**Slope asymmetry of a truncated sawtooth drive**

Dear colleague,

Adding harmonics to a sawtooth voltage makes its steepest rise steeper, but it also makes its steepest fall steeper. The ratio of the two has a finite limit, about 4.60. Here is the full argument, with bounds for any number of harmonics and the two-harmonic case worked out at the end.

## Premises and conventions

The voltage imposed on the powered electrode is $V(t)=V_0\,\varphi_N(\omega t)$, with $V_0>0$ and

$$\varphi_N(x)=\sum_{k=1}^{N}\frac{\sin kx}{k},\qquad x=\omega t,\quad N\ge 1 .$$

All harmonics have the phases written here. The slope with respect to $x$ is

$$S_N(x)=\varphi_N'(x)=\sum_{k=1}^{N}\cos kx ,$$

and $dV/dt=\omega V_0S_N$. The steepest rise is the maximum of $S_N$. The steepest fall is the magnitude of its minimum $m_N$. The factor $\omega V_0$ cancels from their ratio,

$$R_N=\frac{\max S_N}{|m_N|} .$$

Since every cosine is at most 1 and all of them equal 1 at $x=0$, the steepest rise is $\max S_N=N$. What remains is to find $m_N$.

## Step 1: sum the slopes

Multiply each term by $2\sin(x/2)$:

$$2\sin\tfrac{x}{2}\cos kx=\sin\!\big((k+\tfrac12)x\big)-\sin\!\big((k-\tfrac12)x\big).$$

Summed over $k$, the right side telescopes to $\sin((N+\frac12)x)-\sin(x/2)$. With $M=N+\frac12$ this gives, for $0<x\le\pi$,

$$S_N(x)=\frac{\sin Mx}{2\sin(x/2)}-\frac12 .$$

The function $S_N$ is even and has period $2\pi$, so this interval and the point $x=0$ cover all its values.

## Step 2: separate the part that grows with N

Define

$$h(x)=\frac{1}{2\sin(x/2)}-\frac1x .$$

Then

$$S_N(x)=M\,\frac{\sin Mx}{Mx}-\frac12+h(x)\sin Mx. \tag{1}$$

The function $h$ is bounded independently of $N$. To see this, put $u=x/2$, so that $0<u\le\pi/2$. From $\sin u\le u$ we get $h\ge0$. From $\sin u\ge u-u^3/6$, whose right side is positive here, we get

$$h=\frac12\left(\frac1{\sin u}-\frac1u\right)\le\frac12\,\frac{u}{6-u^2}<\frac14 .$$

The last inequality is equivalent to $u^2+2u<6$. The left side increases with $u$, and at $u=\pi/2$ it equals 5.61, so the inequality holds on the whole interval. Thus $0\le h<\frac14$.

## Step 3: find the lowest value of sin y / y

For $y>0$, the derivative of $\sin y/y$ is $(y\cos y-\sin y)/y^2$. Its numerator has derivative $-y\sin y$, which is positive on $(\pi,2\pi)$. The numerator therefore increases there, from $-\pi$ at $y=\pi$ to $2\pi$ at $y=2\pi$, and has one zero $y_*$. At $y=3\pi/2$ the numerator is already $+1$, so

$$\pi<y_*<\frac{3\pi}{2},\qquad \tan y_*=y_* .$$

The derivative changes from negative to positive at $y_*$, which makes it the minimum on this interval. Call the depth of this minimum $s$. Using $\sin y_*=y_*\cos y_*$ and $\cos y_*<0$,

$$s=-\frac{\sin y_*}{y_*}=-\cos y_*=\frac{1}{\sqrt{1+y_*^2}} .$$

This is also the lowest value over all $y>0$. The next interval on which $\sin y$ is negative starts at $3\pi$, and from there on $|\sin y/y|\le1/(3\pi)$. Since $y_*<3\pi/2$, we have $s>1/\sqrt{1+9\pi^2/4}$, which exceeds $1/(3\pi)$ because $9\pi^2>1+9\pi^2/4$.

Solving $\tan y_*=y_*$ numerically gives $y_*=$ 4.4934 and $s=$ 0.2172.

## Step 4: enclose the steepest fall

**A lower bound on the slope.** In equation (1), the first term is at least $-sM$ and the last is greater than $-\frac14$. Hence, for every $x$ in $(0,\pi]$,

$$S_N(x)>-sM-\frac34 .$$

At $x=0$ the slope is positive, so the bound holds there too.

**A point where the slope is nearly that low.** Take $x_*=y_*/M$. It lies in the interval, because $M\ge\frac32$ and $y_*<3\pi/2$ imply $x_*<\pi$. Equation (1) gives

$$S_N(x_*)=-sM-\frac12+h(x_*)\sin y_*\le-sM-\frac12 ,$$

since $h\ge0$ and $\sin y_*<0$.

The minimum is no higher than this value, so the two statements together give

$$sM+\frac12\le|m_N|<sM+\frac34 .$$

## Step 5: take the limit

Divide $N$ by these bounds and insert $M=N+\frac12$:

$$\frac{N}{s(N+\frac12)+\frac34}<R_N\le\frac{N}{s(N+\frac12)+\frac12}. \tag{2}$$

Both outer expressions tend to $1/s$ as $N\to\infty$, and therefore

$$\boxed{\;\lim_{N\to\infty}R_N=\frac1s=\sqrt{1+y_*^2},\qquad \tan y_*=y_*,\quad \pi<y_*<\tfrac{3\pi}{2}\;}$$

Numerically, the limit is 4.603.

The upper bound in (2) is smaller than $1/s$ for every $N$, so a finite number of harmonics stays below the limit. It also gives a lower bound on the number of harmonics that a chosen ratio $r<1/s$ demands. Setting $R_N\ge r$ in (2) and solving for $N$ gives the necessary condition

$$N\ge\frac{r(1+s)}{2(1-rs)} .$$

For $r=4$ the right side is 18.6, and $N$ must be a whole number at least this large.

The slope ratio $R_N$ is plotted against the number of harmonics $N$ on a logarithmic axis, with the two bounds in (2) drawn as continuous curves and exact values marked at $N=1$, 2 and 40. Both bounds rise towards the limit $1/s=$ 4.60 from below, and the gap between them closes at large $N$.

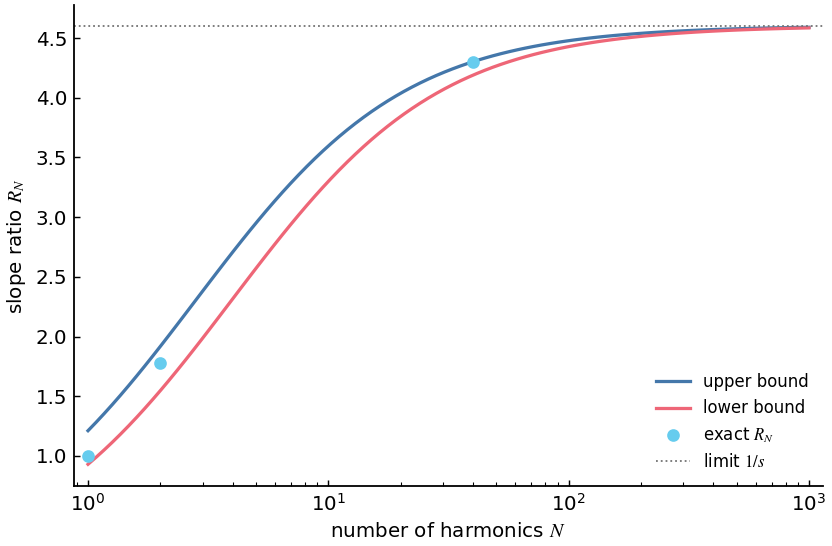

## Why the ideal sawtooth gives a different answer

By the Fourier theorem for piecewise smooth functions, $\varphi_N(x)$ converges at each point of $0<x<2\pi$ to

$$\varphi_\infty(x)=\frac{\pi-x}{2}.$$

This limit falls with slope magnitude $\frac12$ and jumps upward by $\pi$ at $x=0$. Its mean slope from $-\delta$ to $\delta$ across the jump is $(\pi-\delta)/(2\delta)$. Divided by the falling slope, this gives $(\pi-\delta)/\delta$, which grows without bound as $\delta\to0$. In this sense the ideal sawtooth has an infinite slope ratio.

The truncated waveform has a different steepest fall. Its slope differs from $-\frac12$ by $\sin(Mx)/(2\sin(x/2))$, an oscillation whose envelope does not depend on $N$. Convergence of the voltage therefore does not carry over to its slope.

The steepest part of this oscillation moves towards the jump. For any fixed $\delta$ between 0 and $\pi$, the slope on $\delta\le|x|\le\pi$ obeys

$$|S_N(x)|\le\frac{1}{2\sin(\delta/2)}+\frac12 .$$

The steepest fall, however, is at least $sM+\frac12$. Once $sM>1/(2\sin(\delta/2))$, it must lie within $\delta$ of the jump. Rise and fall then both grow in proportion to $N$, and their ratio stays finite. Taking the ratio first and then the limit gives $1/s$; taking the limit of the waveform first gives infinity.

## Your two-harmonic hydrogen discharge

Take a hydrogen discharge driven at 13.56 MHz and 27.12 MHz, with $V_0=$ 100 V. The fundamental has amplitude $V_0$ and the second harmonic $V_0/2$. Because the electrode voltage is imposed, no property of the gas enters its slopes.

For $N=2$ the minimum can be found in closed form. With $c=\cos x$,

$$S_2=c+2c^2-1=2\left(c+\frac14\right)^2-\frac98 .$$

The lowest slope is $-\frac98$, reached at $c=-\frac14$, and the highest is 2. Thus

$$R_2=\frac{2}{9/8}=\frac{16}{9}.$$

With $\omega=2\pi f$, where $f$ is the fundamental frequency, the voltage has these features:

| Quantity | Formula | Value |
|---|---|---|
| Steepest rise | $2\omega V_0$ | 17.0 V/ns |
| Steepest fall, magnitude | $\frac98\omega V_0$ | 9.58 V/ns |
| Delay from steepest rise to the first steepest fall | $\arccos(-\frac14)/\omega$ | 21.4 ns |
| Slope ratio | $16/9$ | 1.78 |

The ratio lies between the bounds 1.55 and 1.92 that (2) gives for $N=2$. Your two-harmonic drive thus reaches 38.6 % of the limiting slope ratio 4.60.